# A pseudo-Hamiltonian for the s and p channels of Si

A pseudopotential with separate s and p channels can be written as a differential operator in which the electron has a position-dependent mass. The price is a constraint on the d channel and a lower limit on the difference between the p and s potentials.

## Operator and result

Hartree atomic units are used, so $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. The angular momentum is $\mathbf L=-i\,\mathbf r\times\nabla$, and $L^2$ has eigenvalues $l(l+1)$. The operator is

$$h=-\tfrac12\nabla\cdot(1+a)\nabla+\frac{b\,L^2}{2r^2}+v ,$$

where $a$, $b$ and $v$ are real functions of $r$. Take $a$, $b/r^2$ and $v$ to be smooth in space, including the origin, and $v$ to be bounded below.

1. The radial inverse mass is $1+a$ and the tangential inverse mass is $1+a+b$.
2. $h$ is bounded below if and only if both are nonnegative at every $r$. Finite positive masses require the strict inequalities $1+a>0$ and $1+a+b>0$.
3. For $a=0$, $h$ acts in channel $l$ as a particle of unit mass in the potential
$$V_l=v+\frac{b\,l(l+1)}{2r^2}.$$
Hence
$$V_d-V_s=3(V_p-V_s),\qquad V_p-V_s>-\frac1{r^2},$$
where the inequality is the strict mass condition. In SI units its right side is $-\hbar^2/(m_e r^2)$.

## Derivation A: Cartesian mass tensor

**The tensor.** Repeated indices are summed. Expanding $L^2$ in Cartesian components gives

$$L^2=-r^2\nabla^2+x_ix_j\partial_i\partial_j+2x_i\partial_i .$$

Let $Q_{ij}=r^2\delta_{ij}-x_ix_j$. Differentiating, $\partial_iQ_{ij}=2x_j-4x_j=-2x_j$, so

$$\partial_iQ_{ij}\partial_j=r^2\nabla^2-x_ix_j\partial_i\partial_j-2x_j\partial_j=-L^2 .$$

Set $\beta=b/r^2$. Its gradient is parallel to $\mathbf r$, and $x_iQ_{ij}=0$. Therefore $\beta$ can be moved inside the derivative: $\beta L^2=-\partial_i\,\beta Q_{ij}\,\partial_j$. The operator becomes

$$h=-\tfrac12\partial_iM_{ij}\partial_j+v,\qquad M_{ij}=(1+a)\delta_{ij}+b\,(\delta_{ij}-n_in_j),\qquad \mathbf n=\mathbf r/r .$$

This is a local second-order operator. Acting on $\mathbf n$, $M$ gives $1+a$. Acting on either perpendicular direction, it gives $1+a+b$. These are the inverse masses.

**Sufficiency.** For a normalized smooth $\psi$ of compact support, integration by parts gives

$$\langle\psi|h|\psi\rangle=\tfrac12\int\nabla\psi^*\cdot M\nabla\psi\,d^3r+\int v|\psi|^2d^3r .$$

If both eigenvalues of $M$ are nonnegative, the first integral is nonnegative and the energy is at least $\inf v$.

**Necessity.** Suppose an eigenvalue of $M$ is negative at some point. By continuity, a point $\mathbf r_0\neq0$ with this property exists. Let $\mathbf e$ be the corresponding unit eigenvector at $\mathbf r_0$. Continuity also keeps $\mathbf e\cdot M(\mathbf r)\mathbf e$ negative in a small ball around $\mathbf r_0$. Choose a real normalized $\chi$ supported in that ball and set $\psi_k=\chi e^{ik\mathbf e\cdot\mathbf r}$. The terms linear in $k$ cancel because $M$ is real and symmetric, leaving

$$\langle\psi_k|h|\psi_k\rangle=\langle\chi|h|\chi\rangle+\frac{k^2}{2}\int\chi^2\,\mathbf e\cdot M\mathbf e\,d^3r .$$

The last integral is negative, so the energy tends to $-\infty$ as $k\to\infty$.

**Channels.** Let $P_l$ be a harmonic polynomial, homogeneous of degree $l$: for example $1$, $x$ and $xy$ for s, p and d. Then $\nabla^2P_l=0$, $x_i\partial_iP_l=lP_l$ and $x_ix_j\partial_i\partial_jP_l=l(l-1)P_l$. The expansion of $L^2$ gives

$$L^2P_l=[l(l-1)+2l]P_l=l(l+1)P_l .$$

Since $\mathbf L$ annihilates any radial function $f(r)$, the same eigenvalue applies to $P_lf$. With $a=0$,

$$h(P_lf)=-\tfrac12\nabla^2(P_lf)+\left[v+\frac{b\,l(l+1)}{2r^2}\right]P_lf .$$

The bracket is $V_l$. Thus $V_s=v$, $V_p=v+b/r^2$ and $V_d=v+3b/r^2$, which gives the factor 3. The tangential condition $1+b>0$ gives $V_p-V_s>-1/r^2$.

## Derivation B: radial channels

**The radial operator.** Expand $\psi=\sum_{lm}r^{-1}u_{lm}(r)Y_{lm}$. In spherical coordinates,

$$-\tfrac12\nabla\cdot(1+a)\nabla=-\frac1{2r^2}\frac{d}{dr}r^2(1+a)\frac{d}{dr}+\frac{(1+a)L^2}{2r^2}.$$

Because $r^2(u/r)'=ru'-u$, the operator acting on $u$ is

$$h_lu=-\tfrac12\big[(1+a)u'\big]'+\left[\frac{a'}{2r}+(1+a+b)\frac{l(l+1)}{2r^2}+v\right]u .$$

The radial derivative carries the factor $1+a$. The centrifugal energy carries the factor $1+a+b$. These are again the radial and tangential inverse masses.

**Potentials.** Set $a=0$ and subtract the unit-mass operator $-\tfrac12d^2/dr^2+l(l+1)/(2r^2)$. What remains is $V_l=v+b\,l(l+1)/(2r^2)$. The factors $l(l+1)/2$ are 0, 1 and 3 for s, p and d, so $V_d-V_s=3(V_p-V_s)$.

**Sufficiency.** With $R=u/r$ regular at the origin and vanishing at large $r$, integration by parts gives the channel energy

$$\int_0^\infty\left[\frac{1+a}{2}|R'|^2+\left((1+a+b)\frac{l(l+1)}{2r^2}+v\right)|R|^2\right]r^2dr .$$

If both inverse masses are nonnegative, this is at least $\inf v$ times the norm of the channel. Summing over $l$ and $m$ gives the same bound for $h$.

**Necessity, tangential.** Suppose $1+a+b<0$ on an interval away from the origin. Fix a normalized smooth $u$ supported there and increase $l$. The energy is a constant plus $l(l+1)$ times a negative integral, so it tends to $-\infty$. For $a=0$, excluding both a negative and a zero tangential inverse mass gives $b>-1$, hence $V_p-V_s>-1/r^2$.

**Necessity, radial.** Suppose $1+a<0$ on such an interval. Take $l=0$ and $u_k=\sqrt2\,g(r)\sin kr$, where $g$ is real, smooth, supported there and satisfies $\int g^2dr=1$. By the Riemann–Lebesgue lemma the norm tends to 1 and

$$\frac{\langle u_k|h_0|u_k\rangle}{k^2}\to\tfrac12\int(1+a)g^2dr<0 .$$

The energy again tends to $-\infty$.

## What each route assumes

Both routes assume the stated smoothness and a $v$ that is bounded below. Both set $a=0$ to obtain the relations between channel potentials.

Derivation A obtains the boundedness criterion from a continuous, real, symmetric mass tensor. That part does not require spherical symmetry. Symmetry enters when the tensor is resolved into radial and tangential parts and when channels are defined.

Derivation B assumes spherical symmetry from the start, so that $h$ separates, and uses the completeness of the spherical harmonics. Its tangential test requires access to arbitrarily large $l$.

## Check for a model Si ion

Consider a model Si ion with $a=0$, an assumed valence charge $Z=$ 4 and an assumed core length $w=$ 0.6 Å. In SI units, let

$$V_s=v=-\frac{Ze^2}{4\pi\varepsilon_0r}\,\mathrm{erf}\!\left(\frac rw\right),\qquad V_p-V_s=-D\,e^{-r^2/w^2}.$$

Two assumed depths are compared: $D=$ 30 eV and $D=$ 90 eV. These functions define a model and are not fitted Si potentials.

Let $E_w=\hbar^2/(m_ew^2)$. The tangential inverse mass, relative to $1/m_e$, is

$$1+b=1-\frac{D}{E_w}\frac{r^2}{w^2}e^{-r^2/w^2}.$$

The function $t^2e^{-t^2}$ has its maximum $1/\mathrm e$ at $t=1$, where $\mathrm e$ is the base of natural logarithms. The minimum inverse mass is therefore $1-D/D_c$, at $r=w$, with $D_c=\mathrm e\,E_w=$ 57.5 eV.

The tangential inverse mass stays positive at every radius for $D=$ 30 eV, touches zero at $r=w$ for $D=D_c$, and is negative over a range of radii around $w$ for $D=$ 90 eV. The curves show $1+b$ against $r$ for these three depths, with $w=$ 0.6 Å held fixed.

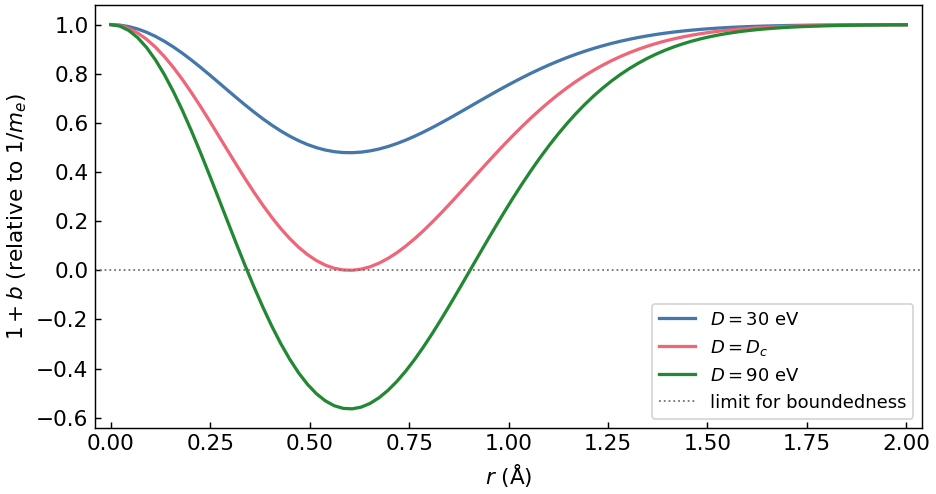

| Depth $D$ (eV) | Minimum of $1+b$ | Forced $V_d-V_s$ at $r=w$ (eV) |
|---|---|---|
| 30 | 0.479 | −33.1 |
| 90 | −0.564 | −99.3 |

The shallower model passes. Since $\mathrm{erf}(t)/t$ decreases from $2/\sqrt\pi$ at $t=0$, its spectrum lies at or above $v(0)=$ −108 eV.

The deeper model fails: its tangential inverse mass is negative between $r=$ 0.342 Å and $r=$ 0.903 Å. To see the consequence, use $t=r/w$ and the normalized trial function $u(t)=2\cos[2\pi(t-1)]$ for $3/4<t<5/4$, with $u=0$ elsewhere. Its energy in channel $l$ is

$$E_l=E_w\,[2\pi^2+l(l+1)K+U],$$

$$K=\tfrac12\int_{3/4}^{5/4}\left(\frac1{t^2}-\frac D{E_w}e^{-t^2}\right)u^2dt,\qquad U=-\frac{Zw}{a_0}\int_{3/4}^{5/4}\frac{\mathrm{erf}(t)}t\,u^2dt,$$

where $a_0$ is the Bohr radius. For the deeper model $K=$ −0.276.

| $l$ | Trial energy $E_l$ (eV) |
|---|---|
| 1 | 325 |
| 10 | −305 |
| 20 | −2110 |

Because $K$ is negative, $E_l\to-\infty$ as $l$ grows. Yet each single channel obeys $h_l\ge v(0)-l(l+1)D/2$, because the radial kinetic and centrifugal energies are nonnegative. The s and p channels are thus separately bounded below even in the model that fails. A check of their spectra cannot replace the test $V_p-V_s>-\hbar^2/(m_er^2)$ at every radius.